Coupled interface phonons of a thin semiconductor sheet

1. Premises and conventions

I take a semiconductor sheet that fills |z| < W/2 and is unbounded in the plane, with in-plane position r. Two identical polar oxides fill the half-spaces z > W/2 and z < −W/2. I want the frequencies of the oxide vibrations that put an electric potential into the sheet, the size of that potential per quantum, and its matrix elements between electron subbands.

I use SI units. The vacuum permittivity is ε₀, every other ε is a relative permittivity, and the electron charge is −e. Fields vary as exp[i(q·r − ωt)], with in-plane wavevector of magnitude q > 0. The results hold under four premises.

(a) The sheet is nonpolar and isotropic, with a frequency-independent permittivity ε_s > 0. It contains no free carriers that screen the field.

(b) Each oxide is a linear, isotropic continuum with one undamped polar oscillator. Its response is local, so the equation of motion has no spatial derivatives and needs no mechanical boundary condition.

(c) The interfaces are abrupt and carry no free charge. The potential φ and the normal displacement D_z are therefore continuous across them.

(d) The field is electrostatic, E = −∇φ. This means that I restrict the wavevector to q² ≫ |ε|ω²/c² in each medium.

2. The permittivity of the oxide

Let w be the relative displacement of the ions, scaled so that the kinetic energy density is ½(∂w/∂t)². Premise (b) then reads

∂²w/∂t² = −ω_T² w + γE,   D = ε₀ε_∞ E + γw.   (1)

Here ω_T is the transverse optical frequency, ε_∞ is the permittivity with the ions held fixed, and γ is the coupling between ions and field. At frequency ω the first equation gives w = γE/(ω_T² − ω²). I insert this in the second and write D = ε₀ε_ox E:

ε_ox(ω) = ε_∞ + Δ ω_T²/(ω_T² − ω²),   Δ = γ²/(ε₀ω_T²).   (2)

Setting ω = 0 identifies Δ = ε_dc − ε_∞ > 0, where ε_dc is the static permittivity. Over a common denominator,

ε_ox(ω) = ε_∞ (ω_L² − ω²)/(ω_T² − ω²),   ω_L² = ω_T² ε_dc/ε_∞.   (3)

So ε_ox is negative between ω_T and the longitudinal frequency ω_L. In that interval it rises monotonically from −∞ to 0 and takes each negative value once.

3. The potential and the matching conditions

I write φ = f(z) exp[i(q·r − ωt)]. Within each medium Gauss's law, ∇·D = 0, becomes

ε (f″ − q²f) = 0.   (4)

In the sheet ε_s is not zero, so

f = A cosh qz + B sinh qz.   (5)

Two frequencies need separate treatment. At ω = ω_L the displacement D vanishes in the oxide, so continuity of D_z forces f′ = 0 on both faces of the sheet, and (5) gives A = B = 0. At ω = ω_T the equation of motion forces E = 0 in the oxide, so f = 0 on both faces, and again A = B = 0. Vibrations at these two frequencies put no potential into the sheet, and I set them aside.

At any other frequency f″ = q²f holds in the oxide too. The solutions that stay bounded far from the sheet are

f = C₁ exp[−q(z − W/2)] for z > W/2,
f = C₂ exp[q(z + W/2)] for z < −W/2.   (6)

With the abbreviation ξ = qW/2, continuity of φ at the upper and lower faces gives

C₁ = A cosh ξ + B sinh ξ,
C₂ = A cosh ξ − B sinh ξ.   (7)

Continuity of D_z = −ε₀ε ∂φ/∂z gives, after a common factor q is cancelled,

ε_s (A sinh ξ + B cosh ξ) = −ε_ox C₁,
ε_s (−A sinh ξ + B cosh ξ) = ε_ox C₂.   (8)

I take the difference and the sum of the two lines of (8). From (7), ½(C₁ + C₂) = A cosh ξ and ½(C₁ − C₂) = B sinh ξ, so the equations for A and B separate:

A (ε_s sinh ξ + ε_ox cosh ξ) = 0,
B (ε_s cosh ξ + ε_ox sinh ξ) = 0.   (9)

Since tanh ξ < 1 < coth ξ at finite ξ, the two brackets cannot vanish at the same frequency. Each mode therefore has either B = 0, a potential even in z, or A = 0, a potential odd in z. I label these + and −, so that the label refers to the parity of the potential. The mode conditions are

even potential: ε_ox(ω₊) = −ε_s tanh(qW/2),
odd potential: ε_ox(ω₋) = −ε_s coth(qW/2).   (10)

I scale each profile to 1 at the upper face. Inside the sheet this gives

f₊ = cosh qz/cosh ξ,   f₋ = sinh qz/sinh ξ.   (11)

Outside, both have magnitude exp[−q(|z| − W/2)], and f₋ is negative below the sheet.

4. The two branches

Both conditions have the form ε_ox = −η, with

η₊ = ε_s tanh ξ,   η₋ = ε_s coth ξ.   (12)

Each η is positive, so by section 2 there is one root of each parity at each q, and it lies between ω_T and ω_L. Putting ε_ox = −η into (2) gives

ω² − ω_T² = Δ ω_T²/(ε_∞ + η),   (13)

and hence

ω±² = ω_T² (ε_dc + η±)/(ε_∞ + η±).   (14)

For comparison I need the mode of a single interface between a semiconductor half-space and the oxide. Its potential decays as exp(−q × distance) on both sides, so the slopes at the interface are equal and opposite, and continuity of D_z gives ε_ox = −ε_s. Its frequency ω_I is (14) with η = ε_s and does not depend on q:

ω_I² = ω_T² (ε_dc + ε_s)/(ε_∞ + ε_s).   (15)

The logarithmic derivative of (14) is

d(ln ω)/dη = −Δ/[2(ε_dc + η)(ε_∞ + η)],   (16)

which is negative. Together with η₊ < ε_s < η₋ it fixes the order

ω_T < ω₋ < ω_I < ω₊ < ω_L.   (17)

As qW grows, η₊ rises and η₋ falls, so the even branch descends and the odd branch climbs.

For large qW I use tanh ξ = (1 − y)/(1 + y), where y = exp(−qW). To first order in y, η± = ε_s(1 ∓ 2y), and (16) gives

ω± = ω_I [1 ± κ exp(−qW) + O(y²)],
κ = ε_s Δ/[(ε_dc + ε_s)(ε_∞ + ε_s)].   (18)

The branches thus merge into the single-interface mode, with a splitting whose leading term is 2κω_I exp(−qW). In the same limit (f₊ + f₋)/2 tends to exp(−q|z − W/2|), the mode of the upper interface alone, and (f₊ − f₋)/2 tends to the mode of the lower one.

For small qW, still within premise (d), the leading terms are η₊ = ε_s qW/2 and 1/η₋ = qW/(2ε_s). I use (16) at η = 0 for the even branch and (13) for the odd branch. To first order in qW,

ω₊ = ω_L [1 − ε_s Δ qW/(4ε_dc ε_∞)],
ω₋ = ω_T [1 + Δ qW/(4ε_s)].   (19)

At long wavelength the two branches therefore approach opposite ends of the interval from ω_T to ω_L.

5. The potential of one quantum

To fix the amplitude I need the energy of a mode. From (1), the rate of work on the oxide per unit volume, E·∂D/∂t, is the time derivative of

½(∂w/∂t)² + ½ω_T² w² + ½ε₀ε_∞ E².   (20)

This is the energy density in the oxide. In the sheet it is ½ε₀ε_s E².

I take the real wave φ = φ₀ f(z) exp[i(q·r − ωt)] + c.c. on an area S with periodic boundaries. The average of E² over the plane is 2φ₀²(q²f² + f′²). Each oxide half-space contributes q to the integral of q²f² + f′² over z, so the two together give 2q. In the sheet I integrate by parts and use f″ = q²f. The integral becomes the difference of f f′ between the faces, which is 2q tanh ξ for the even mode and 2q coth ξ for the odd mode, that is, 2qη/ε_s in both cases.

With w = γE/(ω_T² − ω²) and γ² = ε₀Δω_T², the total energy is

U = 2ε₀qSφ₀² [Δω_T²(ω² + ω_T²)/(ω² − ω_T²)² + ε_∞ + η].   (21)

By (13), ε_∞ + η = Δω_T²/(ω² − ω_T²), so the bracket equals 2Δω_T²ω²/(ω² − ω_T²)². Using (13) again and then (14), I reduce this to 2(ε_dc + η)(ε_∞ + η)/Δ. Therefore

U = 4ε₀qSφ₀²/g,   g = 1/(ε_∞ + η) − 1/(ε_dc + η).   (22)

Each mode is a harmonic oscillator. I write its potential operator as φ₀ f(z)[a exp(iq·r) + a† exp(−iq·r)], with [a, a†] = 1. Its energy above the ground state is ħω a†a, so φ₀ is the amplitude for which U = ħω:

φ₀±² = ħω± g±/(4ε₀qS).   (23)

I check the factor 4 against the static response. Let an external sheet charge σ exp(iq·r) + c.c., with σ real, sit on the upper face, and let the same charge (even case) or its negative (odd case) sit on the lower face. It couples to the modes q and −q of the matching parity, each with the energy 2σφ₀S(a + a†). Completing the square shifts each a by −2σφ₀S/(ħω). The exp(iq·r) component of the potential on the upper face then changes by −4σφ₀²S/(ħω), which by (23) is −σg/(ε₀q).

Gauss's law, with the jump σ in D_z, gives that component directly as σ/[ε₀q(ε_ox + η)]. Releasing the ions changes ε_ox from ε_∞ to ε_dc, and so changes the potential by −σg/(ε₀q). The two routes agree.

6. Coupling to an electron in the sheet

I add the premise that the electron is a test charge in a parabolic band, confined by hard walls at z = ±W/2. Its states are χ_n(z) exp(ik·r)/√S, and the lowest two envelopes are

χ₁ = √(2/W) cos(πz/W),   χ₂ = √(2/W) sin(2πz/W).   (24)

The interaction is −eφ. Absorbing a phonon takes k to k + q, and emitting one takes k to k − q. For a mode holding N quanta, the matrix element between subbands n and n′ is M√N for absorption and M√(N + 1) for emission, where

M = −eφ₀ F,   F = ∫ χ_n′ f χ_n dz over the sheet.   (25)

The envelopes have definite parity. The even branch therefore has F = 0 between subbands of opposite parity, and the odd branch has F = 0 between subbands of equal parity. In particular, the odd branch causes no first-order scattering within a subband.

To evaluate the remaining overlaps of the lowest two subbands I put s = 2z/W. Then χ₁² dz = ½(1 + cos πs) ds and χ₁χ₂ dz = ½[sin(πs/2) + sin(3πs/2)] ds. Two integrations by parts give, over −1 < s < 1,

∫ cos bs cosh ξs ds = 2(ξ cos b sinh ξ + b sin b cosh ξ)/(ξ² + b²),
∫ sin bs sinh ξs ds = 2(ξ sin b cosh ξ − b cos b sinh ξ)/(ξ² + b²).

I use the first with b = 0 and π, and the second with b = π/2 and 3π/2. After division by cosh ξ and sinh ξ respectively, as (11) requires,

F₁₁ = π² tanh ξ/[ξ(ξ² + π²)] for the even branch,
F₁₂ = 2π² ξ coth ξ/[(ξ² + π²/4)(ξ² + 9π²/4)] for the odd branch.   (26)

As qW tends to zero, F₁₁ tends to 1, η₊ to 0 and ω₊ to ω_L. The squared coupling within the lowest subband then approaches e²ħω_L(1/ε_∞ − 1/ε_dc)/(4ε₀qS), which contains neither W nor ε_s.

7. Numerical illustration

I take a silicon film with W = 10 nm at T = 300 K and use the compiled static dielectric constant ε_s = 11.7 (Ioffe Institute). On both sides I place a model high-permittivity gate oxide with the assumed parameters ε_dc = 22, ε_∞ = 5 and ħω_T = 20 meV. For the electron I assume an in-plane mass m of 0.2 free-electron masses. The numbers that follow belong to this model.

I define the thermal wavevector by ½ħ²q²/m = k_B T. This gives q = 0.368 nm⁻¹ and qW = 3.68. Equations (3) and (15) give ħω_L = 41.95 meV and ħω_I = 28.41 meV. From (12), (14) and (22) the two branches have

even: ε_ox = −11.13, ħω₊ = 28.66 meV, g₊ = 0.0318;
odd: ε_ox = −12.30, ħω₋ = 28.16 meV, g₋ = 0.0286.

The largest value of |ε|ω²/(c²q²) over both media and both branches is 1.8 × 10⁻⁶, so premise (d) is met.

The even mode lies 0.89 % above the single-interface mode, and the odd mode lies 0.88 % below it. Their splitting is 0.505 meV. With κ = 0.353 and exp(−qW) = 0.0251, the leading term from (18) is 0.505 meV, which agrees with the full splitting to within one percent.

The step from the full frequencies (14) to the large-qW form (18) can be followed in the plot, which shows both against qW for ε_s = 11.7, ε_dc = 22, ε_∞ = 5 and ħω_T = 20 meV. At the thermal wavevector, qW = 3.68, the two branches have almost merged into the single-interface mode and (18) follows them closely. At small qW the approximation fails, as the even branch rises towards ħω_L = 41.95 meV and the odd branch falls towards ħω_T.

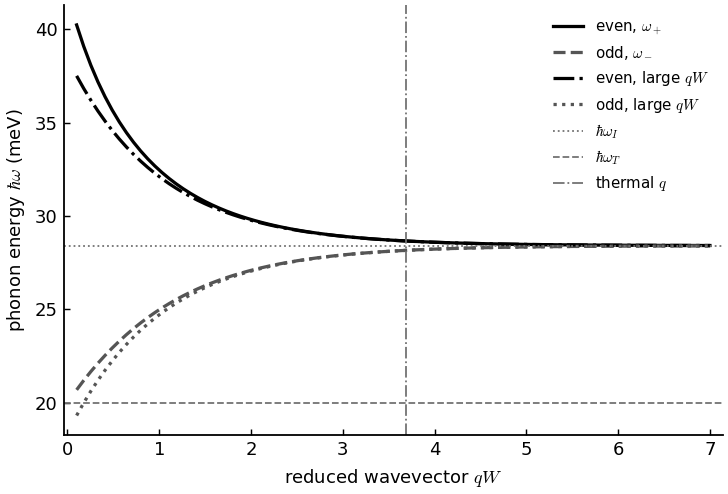

For the couplings I quote quantities multiplied by √S, so that the normalisation area drops out. Equation (23) gives eφ₀√S = 106 meV nm for the even mode and 99.5 meV nm for the odd mode. The overlaps (26) are F₁₁ = 0.384 and F₁₂ = 0.255. At this wavevector the even mode therefore couples states within the lowest subband with |M|√S = 40.7 meV nm. The odd mode has zero coupling within that subband and links it to the second with |M|√S = 25.4 meV nm.